\section*{Ham reduction of spin--orbit coupling in the $T\otimes e$ problem}

\paragraph{Model and conventions.}
An orbital triplet $|1\rangle, |2\rangle, |3\rangle$ at a cubic site transforms as $yz, zx, xy$ (species $T_2$) and carries a spin $S$. It couples linearly to one harmonic pair of modes of species $E$ and frequency $\omega$. The mode coordinates $\mathbf q = (q_\theta, q_\epsilon)$ transform as $2z^2-x^2-y^2$ and $\sqrt3\,(x^2-y^2)$. They are dimensionless, with $[q_a, p_b] = i\delta_{ab}$. The model contains no other electronic term, no other mode, no anharmonicity and no quadratic coupling:
\begin{equation}\label{H0}
H_0 = \frac{\hbar\omega}{2}\,(\mathbf p^2 + \mathbf q^2) + V\,(q_\theta \mathcal E_\theta + q_\epsilon \mathcal E_\epsilon),
\end{equation}
\begin{equation}
\mathcal E_\theta = \mathrm{diag}\left(\tfrac12, \tfrac12, -1\right), \qquad
\mathcal E_\epsilon = \mathrm{diag}\left(-\tfrac{\sqrt3}{2}, \tfrac{\sqrt3}{2}, 0\right).
\end{equation}
Angular momenta are in units of $\hbar$, and Cartesian components are numbered 1, 2, 3. The effective orbital angular momentum of the triplet is defined with the Levi-Civita symbol:
\begin{equation}\label{L}
(L_m)_{jk} = -i\,\varepsilon_{mjk}, \qquad [L_1, L_2] = iL_3, \qquad L_m^2 = 1 - |m\rangle\langle m| .
\end{equation}
A perturbation $W$ acts on orbitals and spin and is independent of $\mathbf q$. Its blocks $W_{jk} = \langle j|W|k\rangle$ are spin operators. Write $W = W_{\rm d} + W_{\rm o}$ for the parts diagonal and off-diagonal in the orbital index. Perturbation theory counts powers of $W/\hbar\omega$ and keeps $V$ to all orders.

\subsection*{Problem 1. The vibronic ground triplet}
Find the spectrum of $H_0$, the distance between the potential minima and the vertical gap at a minimum.

\paragraph{Solution.}
Both coupling matrices are diagonal, so $H_0$ conserves the orbital index. On orbital $j$ the coupling is $V\,\mathbf q\cdot\mathbf e_j$, with
\begin{equation}\label{ej}
\mathbf e_j = -\left(\cos\frac{2\pi j}{3},\ \sin\frac{2\pi j}{3}\right), \qquad
\mathbf e_j\cdot\mathbf e_k = -\tfrac12 \quad (j\ne k).
\end{equation}
Complete the square in the potential:
\begin{equation}
U_j(\mathbf q) = \frac{\hbar\omega}{2}\,|\mathbf q - \mathbf q_j|^2 - E_{\rm JT}, \qquad
\mathbf q_j = -\frac{V}{\hbar\omega}\,\mathbf e_j, \qquad
E_{\rm JT} = \frac{V^2}{2\hbar\omega}.
\end{equation}
Each orbital has its own displaced oscillator. With $\chi_n$ the real oscillator functions, $n = (n_\theta, n_\epsilon)$ and $N = n_\theta + n_\epsilon$, the eigenstates and energies are
\begin{equation}
|j, n\rangle = |j\rangle\,\chi_n(\mathbf q - \mathbf q_j), \qquad
E_N = (N+1)\,\hbar\omega - E_{\rm JT}.
\end{equation}
The ground level $N = 0$ is a triplet at every $V$, times the $2S+1$ spin states. From here on, energies are measured from this level.

The minima form an equilateral triangle. Since $|\mathbf e_j - \mathbf e_k|^2 = 3$ for $j \ne k$,
\begin{equation}\label{rho}
|\mathbf q_j - \mathbf q_k|^2 = 2\rho, \qquad \rho \equiv \frac{3E_{\rm JT}}{\hbar\omega}.
\end{equation}
The vertical gap at a minimum is $U_k(\mathbf q_j) - U_j(\mathbf q_j) = \rho\,\hbar\omega = 3E_{\rm JT}$.

\subsection*{Problem 2. Reduction factors}
Find the matrix of $W$ in the ground triplet. Sort the orbital operators by symmetry and give the factor that multiplies each species.

\paragraph{Solution.}
The matrix element factorises: $\langle j,0|W|k,0\rangle$ is $W_{jk}$ times the overlap of two oscillator ground states, $\chi_0 = \pi^{-1/2} e^{-\mathbf q^2/2}$. For $j = k$ the overlap is 1. For $j \ne k$, let $\bar{\mathbf q}$ be the midpoint of the two minima. Then
\begin{equation}
|\mathbf q - \mathbf q_j|^2 + |\mathbf q - \mathbf q_k|^2 = 2\,|\mathbf q - \bar{\mathbf q}|^2 + \tfrac12\,|\mathbf q_j - \mathbf q_k|^2 .
\end{equation}
The Gaussian integral over $\mathbf q - \bar{\mathbf q}$ cancels the normalisation and leaves $\exp(-|\mathbf q_j - \mathbf q_k|^2/4)$. By \eqref{rho} this is the Ham factor
\begin{equation}\label{ham}
\boxed{\ \gamma = e^{-\rho/2} = \exp\left(-\frac{3E_{\rm JT}}{2\hbar\omega}\right)\ }
\end{equation}
It is the same for all three pairs of wells, so the first-order Hamiltonian is
\begin{equation}\label{first}
H^{(1)} = W_{\rm d} + \gamma\,W_{\rm o}.
\end{equation}
The nine Hermitian orbital matrices span $T_2\otimes T_2 = A_1 + E + T_1 + T_2$. The diagonal ones are the identity ($A_1$) and $\mathcal E_\theta, \mathcal E_\epsilon$ ($E$). The imaginary off-diagonal ones are the $L_m$ ($T_1$). The real off-diagonal ones are $L_jL_k + L_kL_j$ with $j \ne k$ ($T_2$). The reduction factors are therefore
\begin{equation}
K(A_1) = K(E) = 1, \qquad K(T_1) = K(T_2) = \gamma .
\end{equation}

\subsection*{Problem 3. First-order splittings}
Apply \eqref{first} to the spin--orbit coupling $\lambda\,\mathbf L\cdot\mathbf S$, to a tetragonal field $\delta\,\mathcal E_\theta$ and to $L_3^2$.

\paragraph{Solution.}
By \eqref{L}, $\mathbf L\cdot\mathbf S$ has no diagonal orbital blocks, so $H^{(1)} = \gamma\lambda\,\mathbf L\cdot\mathbf S$. With $\mathbf J = \mathbf L + \mathbf S$ and $\mathbf L^2 = 2$,
\begin{equation}
E_J^{(1)} = \frac{\gamma\lambda}{2}\,\left[J(J+1) - 2 - S(S+1)\right], \qquad J = |S-1|, \dots, S+1 .
\end{equation}
At this order the interval ratios are those of the uncoupled term, and every interval shrinks by $\gamma$. An orbital Zeeman term, linear in $\mathbf L$, takes the same factor. The spin Zeeman term is proportional to the orbital identity and is unreduced.

The tetragonal field commutes with $H_0$. It shifts two wells by $\delta/2$ and the third by $-\delta$. Acting alone, it splits the triplet by $3|\delta|/2$ at every $V$ and to all orders in $\delta$.

The operator $L_3^2 = \frac23\,(1 + \mathcal E_\theta)$ is diagonal and hence unreduced, whereas the square of the reduced $L_3$ is $\gamma^2L_3^2$. Products must therefore be formed before the projection on the triplet. By completeness, the difference $(1-\gamma^2)\,L_3^2$ comes from intermediate states with $N \ge 1$.

\subsection*{Problem 4. Overlaps with excited states}
For $j \ne k$, find the overlaps $c_n^{jk}$ of the ground state of well $j$ with the states $n$ of well $k$. Sum $c_n^{jk}\,c_n^{lk}$ over a shell of fixed $N$, with $l \ne k$.

\paragraph{Solution.}
The annihilation operators of well $k$ are the components of $(\mathbf q - \mathbf q_k + i\mathbf p)/\sqrt2$. The function $\chi_0(\mathbf q - \mathbf q_j)$ is their eigenfunction, a coherent state, with eigenvalues
\begin{equation}
\boldsymbol\alpha^{jk} = \frac{\mathbf q_j - \mathbf q_k}{\sqrt2}, \qquad |\boldsymbol\alpha^{jk}|^2 = \rho .
\end{equation}
Build $\chi_n(\mathbf q - \mathbf q_k)$ with creation operators and move them across the scalar product. Each gives one factor of $\alpha$, and the remaining overlap is \eqref{ham}:
\begin{equation}
c_n^{jk} = e^{-\rho/2}\,\frac{(\alpha^{jk}_\theta)^{n_\theta}\,(\alpha^{jk}_\epsilon)^{n_\epsilon}}{\sqrt{n_\theta!\,n_\epsilon!}} .
\end{equation}
The binomial theorem sums the shell:
\begin{equation}\label{shell}
\sum_{n_\theta + n_\epsilon = N} c_n^{jk}\,c_n^{lk} = e^{-\rho}\,\frac{(\boldsymbol\alpha^{jk}\cdot\boldsymbol\alpha^{lk})^N}{N!}, \qquad
\boldsymbol\alpha^{jk}\cdot\boldsymbol\alpha^{lk} =
\begin{cases} \rho, & l = j, \\ \rho/2, & l \ne j. \end{cases}
\end{equation}
The second case holds because two sides of the triangle meet at the angle $\pi/3$.

For $l = j$ the shell weights form a Poisson distribution of mean $\rho$. An off-diagonal operator thus leaves the fraction $\gamma^2$ of its squared matrix elements in the ground triplet. The mean excitation energy of the whole distribution is $\rho\,\hbar\omega$, the vertical gap of Problem 1.

\subsection*{Problem 5. The second-order Hamiltonian}
Find the effective Hamiltonian of the ground triplet through second order, first for any $W$, then for $\lambda\,\mathbf L\cdot\mathbf S$.

\paragraph{Solution.}
Degenerate perturbation theory gives
\begin{equation}
H^{(2)}_{jl} = -\sum_k\ \sum_{n \ne (0,0)} \frac{\langle j,0|W|k,n\rangle\,\langle k,n|W|l,0\rangle}{N\hbar\omega}.
\end{equation}
Terms with $k = j$ or $k = l$ vanish, since the excited states of a well are orthogonal to its ground state. So $W_{\rm d}$ drops out. In the remaining terms insert \eqref{shell} and define
\begin{equation}\label{G}
G(t) = \sum_{N=1}^\infty \frac{t^N}{N\,N!} = \int_0^t \frac{e^{t'} - 1}{t'}\,dt', \qquad
f_a = e^{-\rho}\,G(\rho/2), \qquad f_b = e^{-\rho}\,G(\rho).
\end{equation}
A path that ends in a different well passes through the third well and carries $f_a$. A path that returns to its starting well carries $f_b$. The sums over $k$ are the off-diagonal and the diagonal blocks of $W_{\rm o}^2$, respectively. Adding \eqref{first},
\begin{equation}\label{Heff}
H_{\rm eff} = W_{\rm d} + \gamma\,W_{\rm o} - \frac{1}{\hbar\omega}\left[f_a\,W_{\rm o}^2 + (f_b - f_a)\,(W_{\rm o}^2)_{\rm d}\right].
\end{equation}
For spin--orbit coupling, $W_{jk} = -i\lambda\sum_m \varepsilon_{mjk}\,S_m$, so $(W^2)_{jj} = \lambda^2\sum_{m \ne j} S_m^2$. By the last relation in \eqref{L}, these blocks make up $\lambda^2\sum_m L_m^2S_m^2$. Hence
\begin{equation}\label{Hso}
\boxed{\ H_{\rm eff} = \gamma\lambda\,\mathbf L\cdot\mathbf S - \frac{\lambda^2}{\hbar\omega}\left[f_a\,(\mathbf L\cdot\mathbf S)^2 + (f_b - f_a)\sum_m L_m^2S_m^2\right]\ }
\end{equation}
At $\rho = 0$, $\gamma = 1$ and $f_a = f_b = 0$, which restores the uncoupled term. Values from \eqref{ham} and \eqref{G}:

\begin{center}
\begin{tabular}{ccccc}
$\rho$ & $\gamma$ & $f_a$ & $f_b$ & $\rho f_b$ \\ \hline
1 & 0.6065 & 0.2097 & 0.4848 & 0.48 \\
3 & 0.2231 & 0.1154 & 0.4111 & 1.23 \\
6 & 0.0498 & 0.0205 & 0.2073 & 1.24 \\
12 & 0.0025 & 0.0005 & 0.0919 & 1.10
\end{tabular}
\end{center}

\subsection*{Problem 6. Strong coupling}
Find the leading term of \eqref{Hso} for $\rho \to \infty$ at fixed $\lambda/\hbar\omega$. Does it split the level for $S = 1$? For $S = \frac12$?

\paragraph{Solution.}
Since $G'(t) = (e^t - 1)/t$, l'H\^opital's rule gives $G(t)/(e^t/t) \to 1$. Therefore
\begin{equation}\label{asym}
f_b \simeq \frac1\rho, \qquad f_a \simeq \frac{2\gamma}{\rho}.
\end{equation}
The terms in $\gamma$ and $f_a$ fall exponentially, while $f_b$ falls as a power. The leading term is
\begin{equation}\label{strong}
H_{\rm eff} \simeq -\frac{\lambda^2}{3E_{\rm JT}}\sum_m L_m^2S_m^2
= -\frac{\lambda^2}{3E_{\rm JT}}\sum_j |j\rangle\langle j|\,\left[S(S+1) - S_j^2\right].
\end{equation}
It is of order $\lambda^2/E_{\rm JT}$, and its denominator is the vertical gap. It connects no two wells and acts in well $j$ as a spin anisotropy along axis $j$.

Compared with $\gamma$ and $f_a$, which fall exponentially, $f_b$ decays slowly, as the figure shows on a logarithmic scale against $\rho$. The second-order factors $f_a$ and $f_b$ each pass through a maximum and then approach their strong-coupling forms \eqref{asym} from above. At $\rho$ = 12, $f_b$ lies 10\% above $1/\rho$ and is 37 times the Ham factor $\gamma$.

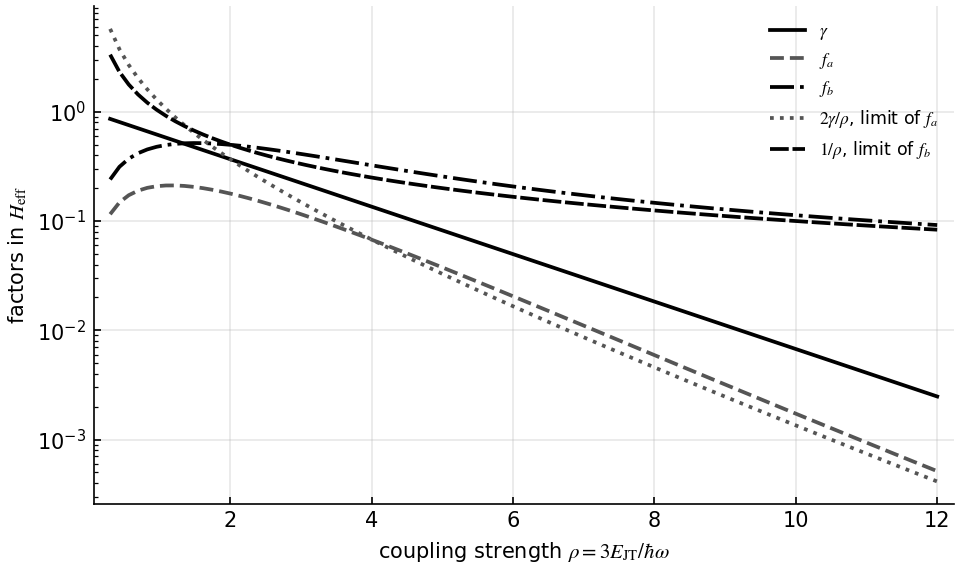

For $S = 1$ the bracket is 2 for $S_j = 0$ and 1 for $S_j = \pm1$. Three states then lie below six, by $\lambda^2/3E_{\rm JT}$.

For $S = \frac12$, $S_m^2 = \frac14$ and $\sum_m L_m^2S_m^2 = \frac12$. The term \eqref{strong} is then a common shift $-\lambda^2/6E_{\rm JT}$ and splits nothing. The eigenvalues of $\mathbf L\cdot\mathbf S$ are $\frac12$ and $-1$, so $(\mathbf L\cdot\mathbf S)^2 = \frac12 - \frac12\,\mathbf L\cdot\mathbf S$. At any $\rho$, \eqref{Hso} becomes
\begin{equation}\label{half}
H_{\rm eff} = \lambda_{\rm eff}\,\mathbf L\cdot\mathbf S - \frac{f_b\,\lambda^2}{2\hbar\omega}, \qquad
\lambda_{\rm eff} = \gamma\lambda + \frac{f_a\,\lambda^2}{2\hbar\omega}.
\end{equation}
By \eqref{asym}, $\lambda_{\rm eff} \simeq \gamma\lambda\,(1 + \lambda/3E_{\rm JT})$ at strong coupling. Through second order, the splitting $\frac32|\lambda_{\rm eff}|$ of a spin doublet keeps the exponential factor.

\subsection*{Problem 7. One $t_2$ electron in a trigonal field}
A $d$ electron occupies the orbitals $yz, zx, xy$, giving a ${}^2T_2$ term. Its spin--orbit coupling is $\zeta\,\boldsymbol\ell\cdot\mathbf S$ with $\zeta > 0$. A trigonal field along $[111]$ puts the orbital $|a\rangle = (|1\rangle + |2\rangle + |3\rangle)/\sqrt3$ at an energy $v > 0$ above the other two. Find the vibronic levels through second order.

\paragraph{Solution.}
With $\ell_3 = -i\,(x\partial_y - y\partial_x)$ one has $\ell_3\,yz = -i\,zx$, whereas \eqref{L} gives $L_3|1\rangle = +i\,|2\rangle$. The other elements follow by Hermiticity and cyclic permutation. Within the triplet, then, $\boldsymbol\ell = -\mathbf L$ and $\lambda = -\zeta$.

Let $L_\parallel$ be the component along $[111]$, so that $L_\parallel^2 = 1 - |a\rangle\langle a|$. With a traceless trigonal term,
\begin{equation}\label{W}
W = -\zeta\,\mathbf L\cdot\mathbf S + v\left(\tfrac23 - L_\parallel^2\right), \qquad
W_{jj} = 0, \qquad W_{12} = \frac v3 + i\zeta S_3 .
\end{equation}
The blocks $W_{23}$ and $W_{31}$ follow cyclically. The trigonal field is off-diagonal, of species $T_2$, and is reduced along with the spin--orbit coupling.

First diagonalise $W$, which conserves $J_\parallel$. Label the states $|m_L, m_S\rangle$ along $[111]$. The pair $|\pm1, \pm\frac12\rangle$ is unmixed and has eigenvalue $u_0$. In the basis $|\pm1, \mp\frac12\rangle$, $|0, \pm\frac12\rangle$, with Condon--Shortley phases,
\begin{equation}
W = \begin{pmatrix} \zeta/2 - v/3 & -\zeta/\sqrt2 \\ -\zeta/\sqrt2 & 2v/3 \end{pmatrix}.
\end{equation}
There are three Kramers doublets:
\begin{equation}\label{u}
u_0 = -\frac\zeta2 - \frac v3, \qquad
u_{1,2} = \frac\zeta4 + \frac v6 \mp \frac12\sqrt{v^2 - v\zeta + \tfrac94\zeta^2}.
\end{equation}
The root is smaller than $v + \frac32\zeta$, so $u_0 < u_1 < u_2$. Also $u_0 + u_1 + u_2 = 0$.

Next, \eqref{W} gives for every $j \ne k$
\begin{equation}\label{r}
W_{jk}W_{kj} = r^2, \qquad r^2 = \frac{v^2}{9} + \frac{\zeta^2}{4}.
\end{equation}
So $(W^2)_{\rm d} = 2r^2$ is a multiple of the identity, and \eqref{Heff} is a polynomial in $W$. It has the eigenvectors of $W$ and the eigenvalues
\begin{equation}\label{levels}
E_\nu = \gamma\,u_\nu - \frac{f_a\,u_\nu^2 + 2\,(f_b - f_a)\,r^2}{\hbar\omega}, \qquad \nu = 0, 1, 2 .
\end{equation}
The term in $f_b$ cancels from the splittings $\Delta_\nu = E_\nu - E_0$. Using the zero sum of the $u_\nu$,
\begin{equation}\label{split}
\Delta_1 = (u_1 - u_0)\left(\gamma + \frac{f_a\,u_2}{\hbar\omega}\right), \qquad
\Delta_2 = (u_2 - u_0)\left(\gamma + \frac{f_a\,u_1}{\hbar\omega}\right).
\end{equation}

\subsection*{Problem 8. All orders in $W$}
Reduce $H_0 + W$, with $W$ from \eqref{W}, to real matrices in the oscillator quantum numbers, one for each doublet.

\paragraph{Solution.}
Each off-diagonal block of $W$ is $r$ times a unitary matrix of unit determinant. The product $W_{12}W_{23}W_{31}$ therefore has eigenvalues $r^3e^{\pm3i\varphi}$, where $\varphi$ can be taken in $[2\pi/3, \pi]$.

A change of spin basis made separately on each orbital commutes with $H_0$. On orbital 1 choose the basis that diagonalises the product. On orbitals 2 and 3 choose the bases that make $W_{12} = W_{23} = r\,\mathrm{diag}(e^{i\varphi}, e^{-i\varphi})$. The product then forces the same form on $W_{31}$, and the two spin components decouple.

For the first component, with $\eta = e^{2\pi i/3}$, the eigenvectors and eigenvalues of $W$ are
\begin{equation}
|\psi_\nu\rangle = \frac{1}{\sqrt3}\sum_j \eta^{j\nu}\,|j\rangle, \qquad
u_\nu = 2r\cos\left(\varphi + \frac{2\pi\nu}{3}\right).
\end{equation}
In the chosen range of $\varphi$ these values ascend with $\nu = 0, 1, 2$. They are thus the values \eqref{u}, and $\cos\varphi = u_0/2r$.

By \eqref{ej}, $Z = -(\mathcal E_\theta + i\mathcal E_\epsilon) = \sum_j \eta^j\,|j\rangle\langle j|$, which raises $\nu$ by 1 modulo 3. From the annihilation operators of the undisplaced oscillator form $a_\pm = (a_\theta \mp i a_\epsilon)/\sqrt2$. Then $q_\theta - iq_\epsilon = a_+ + a_-^\dagger$, and the coupling in \eqref{H0} reads
\begin{equation}
-\frac V2\left[(a_+ + a_-^\dagger)\,Z + (a_+^\dagger + a_-)\,Z^\dagger\right].
\end{equation}
It conserves $\kappa = \nu + n_+ - n_-$ modulo 3. At fixed $\kappa$ the occupation numbers $n_\pm$ label the states, and the diagonal elements are
\begin{equation}\label{block}
\hbar\omega\,(n_+ + n_-) + E_{\rm JT} + 2r\cos\left[\varphi + \frac{2\pi}{3}\,(\kappa - n_+ + n_-)\right].
\end{equation}
For $V > 0$, a step of one occupation number from $n-1$ to $n$ has the element $-\sqrt{n\,E_{\rm JT}\,\hbar\omega/2}$. All other elements vanish. The lowest eigenvalue of block $\kappa$ continues the level $E_\kappa$ of \eqref{levels} to finite $W$. The second spin component gives the same matrices after $\kappa \to -\kappa$ and $n_+ \leftrightarrow n_-$, and supplies the Kramers partners.

\subsection*{Problem 9. A model of Ti$^{3+}$ in Al$_2$O$_3$}
Model the ${}^2T_2$ term of Ti$^{3+}$ in Al$_2$O$_3$ by Problem 7. The Debye temperature of the host is $\Theta_D$ = 1047 K (compiled value, Wikipedia). Assume one effective mode with $\hbar\omega$ equal to 0.5 times $k_B\Theta_D$. Assume also $E_{\rm JT}$ = 60 meV, $\zeta$ = 15 meV and $v$ = 40 meV. All results below belong to this model.

(a) Find the reduction factors. (b) Find the spin--orbit splitting and shift at $v = 0$. (c) Find the two splittings with the trigonal field, and compare with Problem 8.

\paragraph{Solution.}
(a) The mode energy is $\hbar\omega$ = 45.1 meV, so $\rho$ = 3.99. Equations \eqref{ham} and \eqref{G} give
\begin{center}
$\gamma$ = 0.136, \qquad $f_a$ = 0.0679, \qquad $f_b$ = 0.324.
\end{center}
At first order the spin--orbit constant becomes $\gamma\zeta$ = 2.04 meV and the trigonal parameter becomes $\gamma v$ = 5.44 meV. A tetragonal field would enter \eqref{Heff} at full strength.

(b) With $\lambda = -\zeta$, the quartet $J = \frac32$ lies below the doublet $J = \frac12$. Without vibronic coupling they are 22.5 meV apart. First order reduces this to 3.06 meV, and \eqref{half} gives 2.81 meV. The common shift $-f_b\zeta^2/2\hbar\omega$ is −0.809 meV. Its strong-coupling form $-\zeta^2/6E_{\rm JT}$ gives −0.625 meV.

(c) From \eqref{u}, $u_0$ = −20.8 meV, $u_1$ = −8.99 meV and $u_2$ = 29.8 meV. From \eqref{r}, $r$ = 15.3 meV. The largest $|u_\nu|/\hbar\omega$ is 0.66. To measure the error of the expansion at this value, diagonalise the blocks \eqref{block} with $n_\pm \le 7$. Lowering the cutoff to 6 changes the splittings by 0.033\% or less.

\begin{center}
\begin{tabular}{lcc}
 & $\Delta_1$ (meV) & $\Delta_2$ (meV) \\ \hline
no vibronic coupling, $u_\nu - u_0$ & 11.8 & 50.7 \\
first order, $\gamma\,(u_\nu - u_0)$ & 1.61 & 6.89 \\
through second order, \eqref{split} & 2.14 & 6.20 \\
diagonalisation of \eqref{block} & 2.16 & 6.38
\end{tabular}
\end{center}

The ground doublet is the one that derives from $J_\parallel = \pm\frac32$. Since $u_2 > 0$ and $u_1 < 0$, the second-order term raises $\Delta_1$ and lowers $\Delta_2$. The values from \eqref{split} differ from the diagonalisation by 0.9\% and 2.7\%. In this model of Ti$^{3+}$ in Al$_2$O$_3$, the vibronic coupling leaves the fractions 0.182 and 0.126 of the two uncoupled splittings, against the common first-order Ham factor $\gamma$ = 0.136.